# The Landé assumption in the high-temperature expansion of a multiplet

For a fine-structure multiplet with Hamiltonian $H=A\,\mathbf L\cdot\mathbf S$, the partition function measured from the centre of gravity and the molar electronic heat capacity behave at high temperature as

$$q=(2L+1)(2S+1)\left[1+\frac{L(L+1)S(S+1)}{6}\left(\frac{A}{k_BT}\right)^2+\dots\right],$$

$$C_{\rm el}\to C_\infty=R\,\frac{L(L+1)S(S+1)}{3}\left(\frac{A}{k_BT}\right)^2. \tag{1}$$

The assumption examined here is the form of $H$, which is equivalent to the Landé interval rule.

## Premises and conventions

1. The atoms are independent and in canonical equilibrium at temperature $T$, with $\beta=1/k_BT$.
2. The states counted are the $g=(2L+1)(2S+1)$ states of one term with fixed, nonzero $L$ and $S$.
3. There is no external field. The Hamiltonian does not depend on $T$ and commutes with $\mathbf J=\mathbf L+\mathbf S$.
4. **Landé assumption:** $H=Ax$, where $x=\mathbf L\cdot\mathbf S$ and $A\neq0$.

We keep premises 1–3 throughout and drop premise 4.

Angular momenta are in units of $\hbar$, so $A$ is an energy. An energy quoted in cm⁻¹ is that energy divided by $hc$. We write $\ell=L(L+1)$ and $s=S(S+1)$, and repeated Cartesian indices are summed.

In the level $J$ the operator $x$ has the value

$$x_J=\tfrac12\left[J(J+1)-\ell-s\right].$$

Premise 4 therefore gives $E_J-E_{J-1}=AJ$, the interval rule.

Angle brackets denote the unweighted average over the multiplet, $\langle O\rangle=\operatorname{Tr}O/g$, with no Boltzmann factor. For an operator with value $O_J$ in level $J$, this is $\sum_J(2J+1)O_J/g$. The zero of energy is the centre of gravity, so $\langle H\rangle=0$.

## Where the assumption enters

Define the moments $\mu_n=\langle H^n\rangle$. Expanding the exponential in $q=g\langle e^{-\beta H}\rangle$ gives

$$\frac qg=1+\frac{\beta^2\mu_2}{2}-\frac{\beta^3\mu_3}{6}+\frac{\beta^4\mu_4}{24}+O(\beta^5).$$

Its logarithm is

$$\ln\frac qg=\frac{\beta^2\mu_2}{2}-\frac{\beta^3\mu_3}{6}+\frac{\beta^4(\mu_4-3\mu_2^2)}{24}+O(\beta^5). \tag{2}$$

The molar energy is $-N_A\,\partial\ln q/\partial\beta$, and its temperature derivative is $C_{\rm el}=R\beta^2\,\partial^2\ln q/\partial\beta^2$. Hence

$$\frac{C_{\rm el}}R=\beta^2\mu_2-\beta^3\mu_3+\tfrac12\beta^4(\mu_4-3\mu_2^2)+O(\beta^5). \tag{3}$$

Equations (2) and (3) follow from premises 1–3 for any level spacing.

The trace of a product of an orbital operator and a spin operator factorises, and each factor is unchanged by rotations. This gives $\langle L_j\rangle=0$ and $\langle L_jL_k\rangle=\ell\,\delta_{jk}/3$, with the same forms for spin. Thus

$$\langle x\rangle=0,\qquad \langle x^2\rangle=\langle L_jL_k\rangle\langle S_jS_k\rangle=\frac{\ell s}{3}. \tag{4}$$

These are properties of the operator $x$ and hold whatever the Hamiltonian is. Premise 4 enters at the next step, where we set $\mu_2=A^2\langle x^2\rangle$ and obtain (1) from the leading terms. Dropping it therefore means recomputing the moments.

## The Hamiltonian without the interval rule

Each value of $J$ occurs once in the term, so by premise 3 the Hamiltonian is fixed by one energy for each of the $2\min(L,S)+1$ levels. The values $x_J$ are distinct, so $H$ can be written as a polynomial in $x$ of degree at most $2\min(L,S)$. The lowest-degree departure from the interval rule is quadratic in $x$.

To separate the new part of $x^2$ from the parts that shift the centre of gravity or change $A$, split a product of two components into symmetric traceless, antisymmetric and scalar parts:

$$L_jL_k=\Lambda_{jk}+\frac{\mathrm i}{2}\epsilon_{jkm}L_m+\frac\ell3\delta_{jk}. \tag{5}$$

Here $\Lambda_{jk}=\tfrac12(L_jL_k+L_kL_j)-\ell\,\delta_{jk}/3$, and the antisymmetric part comes from the commutation relations. Let $\Sigma_{jk}$ be the same tensor built from $\mathbf S$. Parts of different kinds give zero when contracted over both indices, so

$$x^2=L_jL_k\,S_jS_k=Q-\frac x2+\frac{\ell s}{3},\qquad Q=\Lambda_{jk}\Sigma_{jk}. \tag{6}$$

Three averages of $Q$ are needed.

**The mean.** Since $\langle L_jL_k\rangle=\ell\,\delta_{jk}/3$, we have $\langle\Lambda_{jk}\rangle=0$ and hence $\langle Q\rangle=0$.

**The overlap with $x$.** The average $\langle L_m\Lambda_{jk}\rangle$ is a rotationally invariant tensor of rank three, so it is a multiple of $\epsilon_{mjk}$. It is also symmetric in $j$ and $k$, so it vanishes, and $\langle xQ\rangle=0$.

**The mean square.** Inserting (5) twice into $L_jL_kL_kL_j=\ell^2$ gives $\ell^2=\Lambda_{jk}\Lambda_{jk}+\ell/2+\ell^2/3$, or

$$\Lambda_{jk}\Lambda_{jk}=\frac{\ell(4\ell-3)}{6}.$$

The average $\langle\Lambda_{jk}\Lambda_{mn}\rangle$ is invariant under rotations and is symmetric and traceless in each pair of indices. It is therefore a multiple of

$$P_{jk,mn}=\tfrac12(\delta_{jm}\delta_{kn}+\delta_{jn}\delta_{km})-\tfrac13\delta_{jk}\delta_{mn}.$$

This tensor is a projector with trace 5, so the multiple is $\ell(4\ell-3)/30$. Contracting with the corresponding spin average gives

$$\langle Q^2\rangle=\frac{\ell s\,(4\ell-3)(4s-3)}{180}. \tag{7}$$

For $S=1/2$ this is zero, so $Q$ vanishes and a doublet has no correction of this kind. From here on we take $L\ge1$ and $S\ge1$, and replace premise 4 by

$$H=Ax+BQ,\qquad Q=x^2+\frac x2-\frac{\ell s}{3}. \tag{8}$$

If $\min(L,S)=1$ there are three levels, and (8) is the most general Hamiltonian that premises 1–3 allow. For multiplets with more levels, (8) is a premise that omits polynomials of higher degree.

Because $\langle xQ\rangle=0$, the two coefficients follow from the levels by projection:

$$A=\frac{\langle xH\rangle}{\langle x^2\rangle},\qquad B=\frac{\langle QH\rangle}{\langle Q^2\rangle}. \tag{9}$$

For any trial constant $A'$ we have $\langle(H-A'x)^2\rangle=(A-A')^2\langle x^2\rangle+B^2\langle Q^2\rangle$. The $A$ of (9) is thus the least-squares Landé constant, with each level weighted by its degeneracy. Our reference is the Landé multiplet with this $A$ and the same centre of gravity. We call its full partition function $q_{\rm L}$ and its full heat capacity $C_{\rm L}$.

## The first correction

The cross term in the second moment vanishes:

$$\mu_2=A^2\langle x^2\rangle+B^2\langle Q^2\rangle. \tag{10}$$

For the third moment, multiply (6) by $x$ and by $Q$ and average. This gives $\langle x^3\rangle=-\langle x^2\rangle/2$ and $\langle x^2Q\rangle=\langle Q^2\rangle$, so

$$\mu_3=-\tfrac12A^3\langle x^2\rangle+3\langle Q^2\rangle A^2B+O(B^2). \tag{11}$$

The new coefficient enters $\mu_2$ quadratically but enters $\mu_3$ linearly. To order these contributions, define

$$b=\frac BA,\qquad y=\beta A,\qquad \delta=\frac{C_{\rm el}-C_{\rm L}}{C_\infty},$$

and expand $\delta$ in both $b$ and $y$.

After division by $C_\infty$, the term of order $\beta^n$ in (3) is $y^{n-2}$ times a polynomial in $b$. Subtracting $C_{\rm L}$ removes the constant term of each polynomial. Then $n=2$ contributes a term in $b^2$, $n=3$ starts with $by$, and $n\ge4$ starts at total degree three or higher. The first correction is the complete term of degree two:

$$\boxed{\;\delta^{(2)}=\rho\,(b^2-3by),\qquad \rho=\frac{\langle Q^2\rangle}{\langle x^2\rangle}=\frac{(4\ell-3)(4s-3)}{60}\;} \tag{12}$$

The same moments in (2) give the leading change of the partition function:

$$\ln\frac q{q_{\rm L}}=\tfrac12\langle Q^2\rangle\,y^2\,(b^2-by)+\dots \tag{13}$$

Both results rest on premises 1–3 and on (8), as expansions for small $b$ and $y$.

The two parts of (12) behave differently. The part $\rho b^2$ is positive and independent of temperature, so it survives as $T\to\infty$ and multiplies the coefficient in (1) by $1+\rho b^2$. The part $-3\rho by=-3\rho B/k_BT$ has the sign of $-B$ and falls as $1/T$. Their magnitudes are equal at

$$k_BT^*=3\left|\frac{A^2}{B}\right|, \tag{14}$$

in which $L$ and $S$ do not appear. Below $T^*$ the part linear in $B$ is the larger.

The Landé multiplet itself also departs from (1) at finite temperature. Setting $B=0$ in (10) and (11) and using (3) gives

$$\frac{C_{\rm L}}{C_\infty}-1=\frac y2+O(y^2). \tag{15}$$

The total relative departure of $C_{\rm el}$ from $C_\infty$ is the sum of this truncation term and $\delta$.

## Size for the carbon ³P term

The setting is a nine-state model of the carbon ³P term, with $L=S=1$. Its levels $J=0,1,2$ are taken as given at $\varepsilon_0=0$, $\varepsilon_1=$ 16 cm⁻¹ and $\varepsilon_2=$ 43 cm⁻¹, measured from the lowest. All numbers below belong to this model. The ratio of the upper interval to the lower is 1.69, whereas the interval rule requires 2.

### The coefficients

For $\ell=s=2$ the operators take these values:

| $J$ | $2J+1$ | $x_J$ | $Q_J$ |
|---|---|---|---|
| 0 | 1 | $-2$ | $5/3$ |
| 1 | 3 | $-1$ | $-5/6$ |
| 2 | 5 | $1$ | $1/6$ |

Summing over the table gives $\langle x^2\rangle=4/3$ and $\langle Q^2\rangle=5/9$, in agreement with (4) and (7), so $\rho=5/12$. The centre of gravity $\bar\varepsilon$ and the projections (9) are

$$\bar\varepsilon=\frac{3\varepsilon_1+5\varepsilon_2}{9},\qquad A=\frac{5\varepsilon_2-3\varepsilon_1}{12},\qquad B=\frac{\varepsilon_2-3\varepsilon_1}{6}.$$

Their values are $\bar\varepsilon=$ 29.22 cm⁻¹, $A=$ 13.92 cm⁻¹ and $B=$ −0.833 cm⁻¹, so $b=$ −0.0599.

Since $B$ is negative, both parts of (12) raise the heat capacity. The constant part is 0.149 %. At 300 K the part linear in $B$ is 0.500 %, and the two are equal at $T^*=$ 1003 K.

### The next term and the direct sum

The terms of degree three in $\delta$ need two more averages from the table, $\langle xQ^2\rangle=-5/6$ and $\langle x^3Q\rangle=-10/9$. The $B^2$ term of $\mu_3$ is then $3\langle xQ^2\rangle AB^2=-\tfrac52AB^2$. The term of $\mu_4$ linear in $B$ is $4\langle x^3Q\rangle A^3B=-\tfrac{40}{9}A^3B$, while $\mu_2^2$ has no linear term. Inserting these in (3) gives

$$\delta^{(2)}=\tfrac5{12}b^2-\tfrac54\,by,\qquad \delta^{(3)}=\tfrac{15}{8}\,b^2y-\tfrac53\,by^2. \tag{16}$$

Without any expansion, the second derivative of $\ln q$ is the thermal variance of the energy:

$$\frac{C_{\rm el}}R=\beta^2\left[\sum_Jp_J\varepsilon_J^2-\Big(\sum_Jp_J\varepsilon_J\Big)^2\right],\qquad p_J=\frac{(2J+1)e^{-\beta\varepsilon_J}}{\sum_{J'}(2J'+1)e^{-\beta\varepsilon_{J'}}}. \tag{17}$$

A variance does not depend on the zero of energy, so the same sum with the levels $\varepsilon_J=AJ(J+1)/2$ gives $C_{\rm L}$. The last two columns below come from (17).

| $T$ (K) | $y$ | $\delta^{(2)}$ (%) | $\delta^{(2)}+\delta^{(3)}$ (%) | $\delta$, direct (%) | $C_{\rm L}/C_\infty-1$ (%) |
|---|---|---|---|---|---|
| 100 | 0.200 | 1.65 | 2.18 | 2.13 | 5.57 |
| 300 | 0.0667 | 0.649 | 0.738 | 0.739 | 2.87 |
| 1000 | 0.0200 | 0.299 | 0.317 | 0.317 | 0.961 |
| 3000 | 0.00667 | 0.199 | 0.204 | 0.204 | 0.329 |

The first correction accounts for 77 % of the direct $\delta$ at 100 K and 98 % at 3000 K. With $\delta^{(3)}$ added, the series reproduces the direct value to within 5 % of that value in every row.

In each row the truncation term in the last column is larger than $\delta$. The order reverses as $T\to\infty$, because (15) tends to zero while $\delta$ tends to $\rho b^2$.

The correction $\delta$ from the direct sum is plotted against temperature for the given levels ($b=$ −0.0599), together with its two approximations from (16) and the truncation term $C_{\rm L}/C_\infty-1$. The first correction $\delta^{(2)}$ falls short at the lower temperatures, while $\delta^{(2)}+\delta^{(3)}$ follows the direct curve closely over the whole range. Above $T^*$ the correction $\delta$ levels off towards $\rho b^2=$ 0.149 %, whereas the truncation term keeps falling as $1/T$ and drops below $\delta$ at several thousand kelvin.

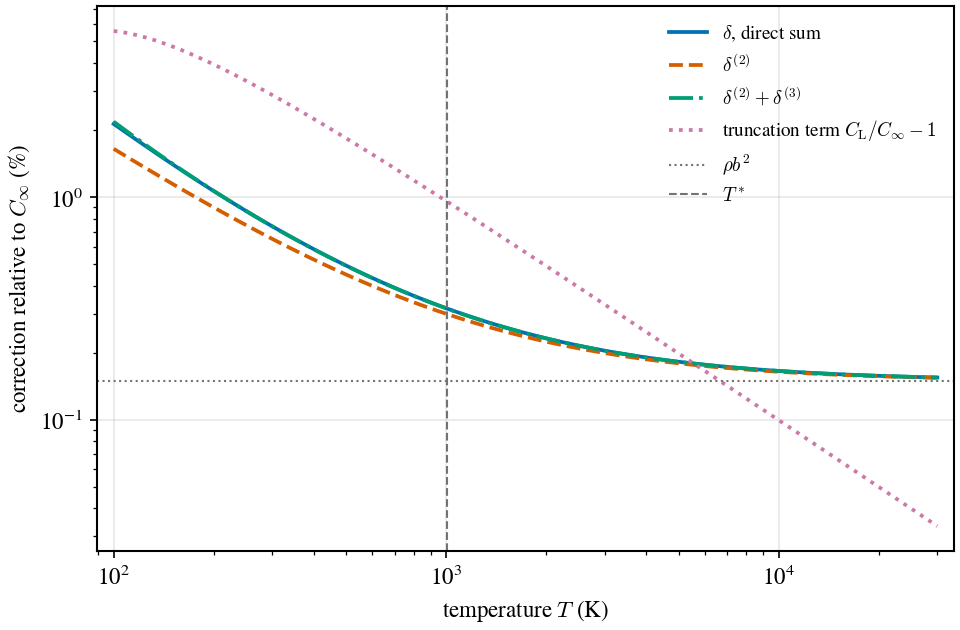

At 300 K, equation (1) gives 0.04938 J mol⁻¹ K⁻¹, the full Landé multiplet gives 0.05080 J mol⁻¹ K⁻¹, and the given levels give 0.05117 J mol⁻¹ K⁻¹. At the same temperature, (13) gives $\ln(q/q_{\rm L})=$ 9.38 × 10⁻⁶, against 1.01 × 10⁻⁵ from the direct sums.

### Taking the constant from one interval

The absence of a term linear in $b$ from the limiting coefficient depends on choosing $A$ by (9). From the values of $x_J$ and $Q_J$, the two intervals are

$$\varepsilon_1=A-\tfrac52B,\qquad \varepsilon_2-\varepsilon_1=2\left(A+\tfrac12B\right).$$

A constant $A'$ read from a single spacing by the interval rule therefore differs from $A$ at first order in $B$. Used in (1), it gives a relative error in the limiting coefficient of

$$\eta=\frac{A'^2\langle x^2\rangle}{\mu_2}-1=\frac{(A'/A)^2}{1+\rho b^2}-1. \tag{18}$$

| Choice of $A'$ | $A'$ (cm⁻¹) | Leading term of $\eta$ | $\eta$ from (18) (%) |
|---|---|---|---|
| $\varepsilon_1$ | 16 | $-5b$ | 32.0 |
| $(\varepsilon_2-\varepsilon_1)/2$ | 13.5 | $b$ | −6.04 |
| $\varepsilon_2/3$ | 14.3 | $-b$ | 5.92 |
| Projection (9) | 13.9 | $-\rho b^2$ | −0.149 |

Each of the three single-spacing choices gives an error more than ten times as large in magnitude as the projection does. The remaining error of the projection is removed by using the full second moment:

$$C_{\rm el}\to\frac{R\,\mu_2}{(k_BT)^2},\qquad \mu_2=\tfrac43A^2+\tfrac59B^2=\frac{3\varepsilon_1^2+5\varepsilon_2^2}{9}-\bar\varepsilon^{\,2}.$$

For the given levels $\mu_2=$ 258.6 cm⁻², of which the departure from the interval rule supplies 0.386 cm⁻².